\section{Resonant sequential tunnelling through an injection barrier}

\subsection{Levels, coupling and conventions}

A periodic cascade structure carries electrons from an injector level $|1\rangle$, through a barrier, into a level $|2\rangle$ on the downstream side. The two states are orthonormal and localized on opposite sides of the barrier. The elementary charge is $e>0$, and $J$ denotes the magnitude of the current density, counted positive when electrons move from level 1 to level 2.

The derivation uses the following premises.
\begin{enumerate}
\item Tunnelling conserves the in-plane wave vector $\mathbf k$. Both subbands have the same in-plane dispersion, so their energy separation does not depend on $\mathbf k$.
\item The two subbands together hold a fixed sheet density $n_s$ per period. The population of all other levels is neglected.
\item An electron leaves level 2 at the rate $1/\tau$ and enters the injector level of the next period without retaining coherence. Scattering from level 1 to level 2 is neglected.
\item Relaxation is Markovian, with rates independent of $\mathbf k$. Besides the exit from level 2 there is pure dephasing at a rate $\gamma\ge 0$.
\item All periods are in the same state, so an electron leaving one period is replaced by one arriving from the preceding period.
\end{enumerate}

Let $c_{i\mathbf k\sigma}$ annihilate an electron of spin $\sigma$ in subband $i$, and let $A$ be the area. The density matrix summed over in-plane states is
\begin{equation}
\rho_{ij}=\frac{1}{n_sA}\sum_{\mathbf k,\sigma}
\langle c^\dagger_{j\mathbf k\sigma}c_{i\mathbf k\sigma}\rangle ,
\qquad \rho_{11}+\rho_{22}=1 .
\end{equation}
Scattering within a subband redistributes electrons over $\mathbf k$ but leaves the summed populations unchanged. Its effect on the coherence is contained in $\gamma$.

The phase of one basis state can be chosen so that the tunnelling matrix element is real and positive. The Hamiltonian for the two levels is then
\begin{equation}
H=\begin{pmatrix}E_1&\hbar\Omega\\ \hbar\Omega&E_2\end{pmatrix},
\qquad \hbar\delta=E_1-E_2 .
\end{equation}
Its eigenvalues are
\begin{equation}
E_\pm=\frac{E_1+E_2}{2}\pm\frac{\hbar}{2}\sqrt{\delta^2+4\Omega^2}.
\end{equation}
At resonance, $\delta=0$, the levels are therefore split by $2\hbar\Omega$.

\subsection{The master equation}

The exit from level 2, followed by entry into the equivalent injector level, is represented by the jump operator $L=|1\rangle\langle2|$. With $\sigma_z=|1\rangle\langle1|-|2\rangle\langle2|$, the premises give the Lindblad equation
\begin{equation}
\dot\rho=-\frac{i}{\hbar}[H,\rho]
+\frac1\tau\left(L\rho L^\dagger-\frac12\{L^\dagger L,\rho\}\right)
+\frac{\gamma}{2}\left(\sigma_z\rho\sigma_z-\rho\right).
\end{equation}
The products in the relaxation terms are
\begin{equation}
L\rho L^\dagger=\begin{pmatrix}\rho_{22}&0\\0&0\end{pmatrix},\qquad
\frac12\{L^\dagger L,\rho\}=
\begin{pmatrix}0&\rho_{12}/2\\ \rho_{21}/2&\rho_{22}\end{pmatrix},
\end{equation}
\begin{equation}
\sigma_z\rho\sigma_z-\rho=
\begin{pmatrix}0&-2\rho_{12}\\-2\rho_{21}&0\end{pmatrix}.
\end{equation}
The coherence thus decays at the total rate
\begin{equation}
\frac1{\tau_p}=\frac1{2\tau}+\gamma ,
\end{equation}
which implies $\tau_p\le2\tau$. The time $\tau_p$ includes the contribution of the finite lifetime, so that contribution must not be added again.

For the coherent part, the elements of the commutator are
\begin{align}
[H,\rho]_{11}&=\hbar\Omega(\rho_{21}-\rho_{12}),\\
[H,\rho]_{12}&=\hbar\delta\,\rho_{12}-\hbar\Omega(\rho_{11}-\rho_{22}).
\end{align}
Since $\rho_{21}=\rho_{12}^*$, one has $\rho_{21}-\rho_{12}=-2i\,\mathrm{Im}\,\rho_{12}$. The equations of motion become
\begin{align}
\dot\rho_{11}&=-2\Omega\,\mathrm{Im}\,\rho_{12}+\frac{\rho_{22}}{\tau},\\
\dot\rho_{22}&=2\Omega\,\mathrm{Im}\,\rho_{12}-\frac{\rho_{22}}{\tau},\\
\dot\rho_{12}&=-\left(\frac1{\tau_p}+i\delta\right)\rho_{12}
+i\Omega(\rho_{11}-\rho_{22}).
\end{align}
The first two equations add to zero, as conservation of $n_s$ requires.

\subsection{Tunnelling rate and current}

In the steady state the equation for the coherence gives
\begin{equation}
\rho_{12}=\frac{i\Omega\tau_p}{1+i\delta\tau_p}(\rho_{11}-\rho_{22}).
\end{equation}
Multiplying numerator and denominator by $1-i\delta\tau_p$ and taking the imaginary part yields
\begin{equation}
\mathrm{Im}\,\rho_{12}=
\frac{\Omega\tau_p}{1+\delta^2\tau_p^2}(\rho_{11}-\rho_{22}).
\end{equation}
The net probability transferred through the barrier per unit time is therefore
\begin{equation}
2\Omega\,\mathrm{Im}\,\rho_{12}=\Gamma(\rho_{11}-\rho_{22}),
\qquad
\Gamma=\frac{2\Omega^2\tau_p}{1+\delta^2\tau_p^2}.
\end{equation}
The rate $\Gamma$ multiplies the population difference, so it acts equally in the forward and backward directions.

This rate has the form of Fermi's golden rule with a broadened energy-conserving function:
\begin{equation}
\Gamma=\frac{2\pi}{\hbar}(\hbar\Omega)^2\mathcal L(\hbar\delta),\qquad
\mathcal L(\epsilon)=\frac1\pi
\frac{\hbar/\tau_p}{\epsilon^2+(\hbar/\tau_p)^2}.
\end{equation}
Because $\mathcal L$ has unit area,
\begin{equation}
\int_{-\infty}^{\infty}\Gamma\,d\delta=2\pi\Omega^2 .
\end{equation}
At fixed $\Omega$, dephasing changes the height and width of the rate but not its area.

In the steady state, transfer into level 2 balances the exit from it. With $\rho_{11}=1-\rho_{22}$,
\begin{equation}
\Gamma(1-2\rho_{22})=\frac{\rho_{22}}{\tau}
\quad\Longrightarrow\quad
\rho_{22}=\frac{\Gamma\tau}{1+2\Gamma\tau}.
\end{equation}
The current through the barrier is $J=en_s\Gamma(\rho_{11}-\rho_{22})$, which by the balance just used equals $en_s\rho_{22}/\tau$. Hence
\begin{equation}
J=\frac{en_s\Gamma}{1+2\Gamma\tau}.
\end{equation}
Inserting $\Gamma$ and multiplying numerator and denominator by $1+\delta^2\tau_p^2$ gives the Kazarinov--Suris result,
\begin{equation}
\boxed{\;
J=en_s\frac{2\Omega^2\tau_p}
{1+\delta^2\tau_p^2+4\Omega^2\tau\tau_p}\; } .
\end{equation}

\subsection{Weak coupling, saturation and linewidth}

When $4\Omega^2\tau\tau_p\ll1+\delta^2\tau_p^2$, the last term in the denominator can be dropped:
\begin{equation}
J\simeq en_s\frac{2\Omega^2\tau_p}{1+\delta^2\tau_p^2}.
\end{equation}
The current is then proportional to $\Omega^2$ and is limited by tunnelling. In the opposite limit, $4\Omega^2\tau\tau_p\gg1+\delta^2\tau_p^2$, the coupling and the dephasing time cancel:
\begin{equation}
J\longrightarrow J_{\rm sat}=\frac{en_s}{2\tau}.
\end{equation}
The factor $1/2$ arises because fast forward and backward transfer equalizes the populations, so half of the electrons are in the level from which they can leave.

The transition between these limits at resonance is described by the dimensionless parameter
\begin{equation}
x=4\Omega^2\tau\tau_p,\qquad
\frac{J(\delta=0)}{J_{\rm sat}}=\frac{x}{1+x}.
\end{equation}
Half of the saturation current is reached at $x=1$, where the splitting is
\begin{equation}
2\hbar\Omega_{1/2}=\frac{\hbar}{\sqrt{\tau\tau_p}} .
\end{equation}

For fixed $\Omega$, $\tau$ and $\tau_p$, division by the resonant current gives
\begin{equation}
\frac{J(\delta)}{J(0)}=\frac{1+x}{1+x+\delta^2\tau_p^2}.
\end{equation}
This is a Lorentzian that falls to one half at $|\delta|\tau_p=\sqrt{1+x}$. Its full width at half maximum, expressed as an energy, is
\begin{equation}
W=\frac{2\hbar}{\tau_p}\sqrt{1+x}.
\end{equation}
The current resonance is broader than that of $\Gamma$ by the factor $\sqrt{1+x}$: the finite exit time reduces the current from $en_s\Gamma$ by the factor $1/(1+2\Gamma\tau)$, which is smallest at resonance, and this flattens the peak.

Dephasing has a different effect away from resonance. For $\delta\ne0$, division of numerator and denominator by $\tau_p$ gives
\begin{equation}
J=\frac{2en_s\Omega^2}{\tau_p^{-1}+\delta^2\tau_p+4\Omega^2\tau},
\end{equation}
and
\begin{equation}
\tau_p^{-1}+\delta^2\tau_p=
\left(\tau_p^{-1/2}-|\delta|\tau_p^{1/2}\right)^2+2|\delta| .
\end{equation}
At fixed $\Omega$, $\delta$ and $\tau$, the current is therefore largest at $\tau_p=1/|\delta|$, provided that this value satisfies $\tau_p\le2\tau$. The maximum is
\begin{equation}
J_{\max}=\frac{en_s\Omega^2}{|\delta|+2\Omega^2\tau}.
\end{equation}
For longer $\tau_p$ the current falls, since less broadening is available to bridge the detuning.

Detuning can be related to the electric field. Let $F$ be the field magnitude and $d$ the downstream distance from the centroid of state 1 to that of state 2. If the localized states and $\Omega$ are held fixed, an increase of $F$ raises $E_1-E_2$ by $ed$ times that increase. With $F_r$ the field at resonance,
\begin{equation}
\hbar\delta=ed(F-F_r),\qquad \Delta F=\frac{W}{ed},
\end{equation}
where $\Delta F$ is the full width of the current peak in field. For $F>F_r$ the current decreases with increasing field.

\subsection{Illustration: a mid-infrared cascade injector}

Consider a model injector with InGaAs wells and InAlAs barriers, in which level 2 is the upper laser level. All parameters are assumed: a resonant splitting $2\hbar\Omega$ of 6 meV, a lifetime $\tau$ of 1 ps, a dephasing time $\tau_p$ of 0.1 ps, a sheet density $n_s$ of 10¹¹ cm$^{-2}$ and a centroid distance $d$ of 10 nm. The results below belong to this model.

The coupling frequency is $\Omega=$ 4.56 × 10¹² s$^{-1}$, and the saturation parameter is $x=$ 8.31. The saturation current density is 8010 A/cm$^2$, and at resonance
\begin{equation}
J(0)=\frac{x}{1+x}\,\frac{en_s}{2\tau}
\end{equation}
amounts to 7150 A/cm$^2$. The upper laser level then holds the fraction $\rho_{22}=$ 0.446 of the electrons. The weak-coupling expression would give 6.66 × 10⁴ A/cm$^2$, too large by the factor $1+x=$ 9.31.

For an assumed detuning $\hbar\delta$ of 10 meV, the current density is 5730 A/cm$^2$. The full width of the resonance is 40.2 meV, corresponding to a field width of 40.2 kV/cm.

Half saturation requires a splitting of 2.08 meV, whereas $\hbar/\tau_p$ is 6.58 meV. The assumed splitting lies between these two energies. The current is thus past half saturation even though the splitting is smaller than $\hbar/\tau_p$: the energy that marks the crossover is $\hbar/\sqrt{\tau\tau_p}$, which contains the lifetime as well as the dephasing time.

The resonant splitting $2\hbar\Omega$ is varied in the figure, which shows the current density at $\delta=0$ for fixed $\tau=$ 1 ps, $\tau_p=$ 0.1 ps and $n_s=$ 10¹¹ cm$^{-2}$. The full result follows the weak-coupling expression at small splittings and levels off towards $J_{\rm sat}$ at large ones. The two limiting lines cross at $\hbar/\sqrt{\tau\tau_p}$, where the full current is half of $J_{\rm sat}$, and at $\hbar/\tau_p$ the current is already close to saturation.

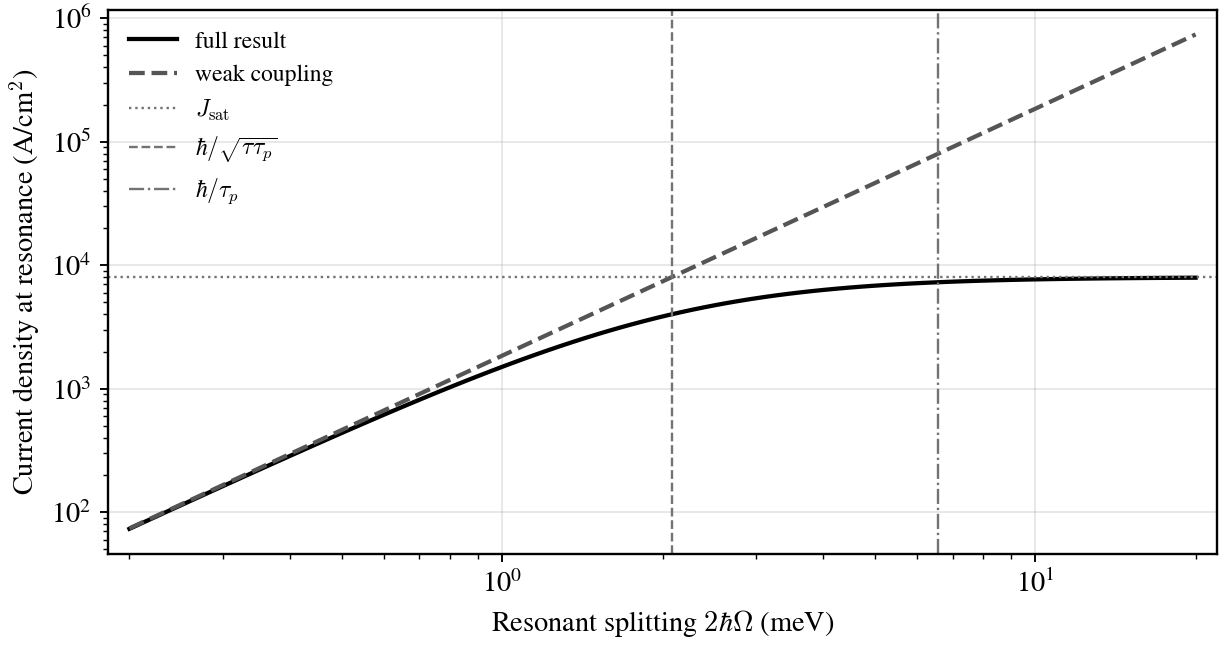

